\section{Repulsion hardness and Peierls distortion in a cubic GeTe model}

\subsection*{Problem}

A model crystal of GeTe composition has rocksalt connectivity: each atom has six nearest neighbours of the other species. Hopping is averaged, so that Ge and Te sites have the same on-site energy, set to zero, and every bond of length $r$ has the hopping amplitude $\beta(r)=\beta_0(r_0/r)^q$. Each bond also carries the repulsion $C(r_0/r)^p$, shared equally by its two atoms. All atoms have the same set of six bond lengths $r_j$, which are free to vary independently.

The following parameters are assumed: equilibrium length of equal bonds $r_0=3.0$~\AA, hopping $\beta_0=1.5$~eV, dimensionless band constant $c=1.0$ (defined below) and hopping exponent $q=2$. Two repulsions are compared, with assumed exponents $p_A=3$ and $p_B=6$. In each case $C$ is fixed by the condition that equal bonds are in equilibrium at $r_0$.

\begin{enumerate}
\item[(a)] Derive the condition on $p$ and $q$ under which equal bonds are stable against splitting into short and long ones.
\item[(b)] Three bonds per atom become $r_0-u$ and three become $r_0+u$. Find the curvature $K=d^2E/du^2$ of the energy per atom at $u=0$ for both repulsions.
\item[(c)] Three bonds shorten to $r_s=2.85$~\AA, and the other three lengthen to $r_l$ such that the sum of squared hoppings stays constant. Find $r_l$ and the energy change per atom.
\end{enumerate}

\subsection*{Solution}

\paragraph{Energy.} The second moment of the local density of states is $\mu_2=\sum_j\beta(r_j)^2$. At fixed filling, let the density of states keep its shape about zero energy while its width scales with $\sqrt{\mu_2}$. Substituting $\varepsilon=\sqrt{\mu_2}\,z$ in the integral over occupied energies gives the band energy $-c\sqrt{\mu_2}$, which defines $c>0$. The energy per atom is therefore
\begin{equation}
E=\frac{C}{2}\sum_{j=1}^{6}\left(\frac{r_0}{r_j}\right)^{p}
-c\beta_0\left[\sum_{j=1}^{6}\left(\frac{r_0}{r_j}\right)^{2q}\right]^{1/2}.
\label{eq:energy}
\end{equation}

For equal bonds of length $r$, with $W=\sqrt6\,c\beta_0$, this becomes $E=3C(r_0/r)^p-W(r_0/r)^q$. Setting $dE/dr=0$ at $r=r_0$ gives
\begin{equation}
C=\frac{Wq}{3p}.
\label{eq:C}
\end{equation}
With $y=(r_0/r)^q$ the energy of equal bonds is $W[(q/p)y^{p/q}-y]$. Its derivative, $W(y^{p/q-1}-1)$, changes from negative to positive at $y=1$ if $p>q$, so $r_0$ is then the minimum with respect to uniform scaling. Both repulsions meet this condition.

\paragraph{(a) Criterion.} Let $x_j=(r_0/r_j)^{2q}$, $S=\sum_jx_j$ and $m=p/(2q)$. Equation~(\ref{eq:energy}) becomes
\begin{equation}
E=\frac{C}{2}\sum_{j=1}^{6}x_j^{m}-c\beta_0\sqrt{S}.
\label{eq:x}
\end{equation}
At fixed $S$ the band energy is constant, and the repulsion alone decides. Since
\begin{equation}
\frac{d^2x^m}{dx^2}=m(m-1)x^{m-2},
\end{equation}
$x^m$ is strictly convex for $m>1$. Jensen's inequality then gives $\sum_jx_j^m\ge6(S/6)^m$, with equality only for equal $x_j$. Equal bonds are thus lowest at every $S$, and among them $r_0$ is lowest. For $m<1$ the function is strictly concave, and any splitting at fixed $S$, however small, lowers the energy. For $m=1$ the energy depends on $S$ alone, and such splitting costs nothing. Hence equal bonds are stable if and only if
\begin{equation}
p>2q.
\label{eq:criterion}
\end{equation}
Here $p_A<2q<p_B$: equal bonds are unstable for repulsion $A$ and stable for $B$.

\paragraph{(b) Curvature.} With $t=u/r_0$, expansion of Eq.~(\ref{eq:energy}) to second order gives
\begin{equation}
E=3C\left[1+\frac{p(p+1)}{2}t^2\right]
-W\left[1+\frac{q(2q+1)}{2}t^2\right].
\end{equation}
Inserting Eq.~(\ref{eq:C}) yields
\begin{equation}
K=\frac{Wq(p-2q)}{r_0^2}.
\label{eq:K}
\end{equation}
The energy scale is
\begin{equation}
W=\sqrt6\times1.0\times1.5\ \mbox{eV}=3.67\ \mbox{eV}.
\end{equation}
Therefore
\begin{eqnarray}
K_A&=&\frac{(3.67\ \mbox{eV})\times2\times(3-2\times2)}{(3.0\ \mbox{\AA})^2}
=-0.816\ \mbox{eV\,\AA}^{-2},\\
K_B&=&\frac{(3.67\ \mbox{eV})\times2\times(6-2\times2)}{(3.0\ \mbox{\AA})^2}
=1.63\ \mbox{eV\,\AA}^{-2}.
\end{eqnarray}

\paragraph{(c) Finite splitting.} Constant $S=6$ requires $x_s+x_l=2$, where $x_s=(r_0/r_s)^{2q}=1.228$ and $x_l=0.7723$. The long bond is
\begin{equation}
r_l=r_0x_l^{-1/(2q)}=3.20\ \mbox{\AA}.
\end{equation}
The band energy cancels in the difference from equal bonds. Equations~(\ref{eq:C}) and~(\ref{eq:x}) leave
\begin{equation}
\Delta E=\frac{Wq}{2p}\left[x_s^{p/(2q)}+x_l^{p/(2q)}-2\right],
\end{equation}
with the values per atom
\begin{equation}
\Delta E_A=-12.1\ \mbox{meV},\qquad
\Delta E_B=23.9\ \mbox{meV}.
\end{equation}
The same splitting lowers the energy for repulsion $A$ and raises it for $B$, in agreement with Eq.~(\ref{eq:criterion}). These energies belong to the model with its assumed parameters.

The finite splitting at constant $S=6$ in part (c) is extended in the figure to a range of short bond lengths $r_s$, with $r_0=3.0$~\AA, $q=2$ and $W=3.67$~eV held fixed and $C$ set by Eq.~(\ref{eq:C}) for each $p$. As $r_s$ decreases from $r_0$, the energy falls steadily for repulsion $A$ and rises for $B$, while in the marginal case $p=2q$ it does not change. The vertical line marks the splitting calculated above, $r_s=2.85$~\AA.

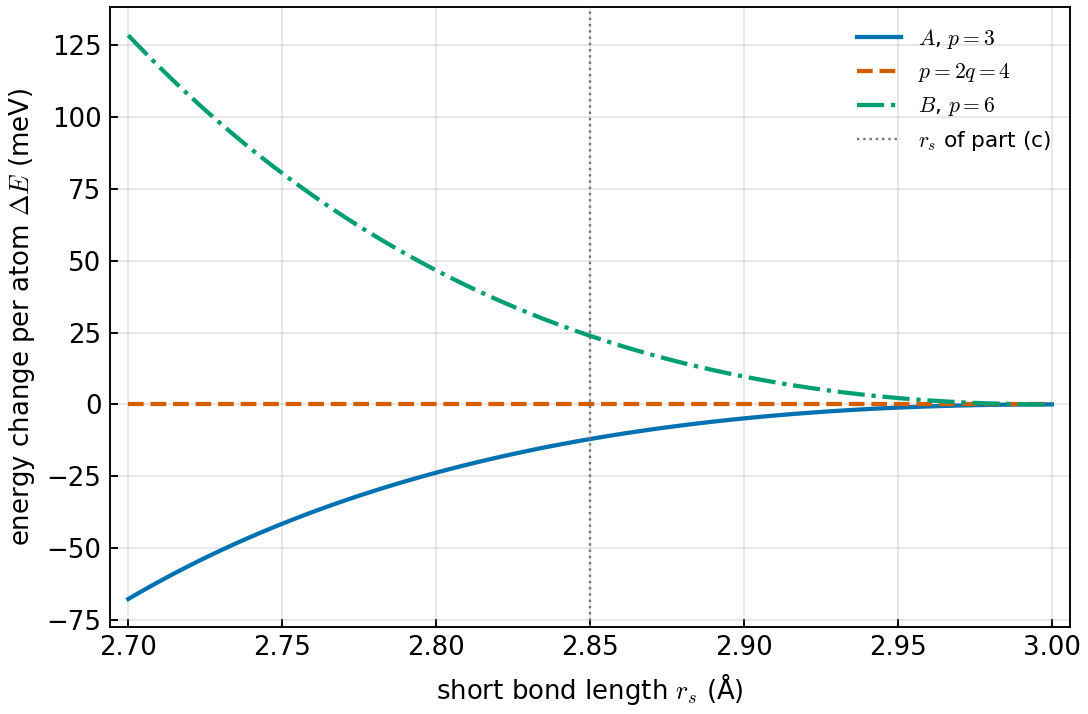

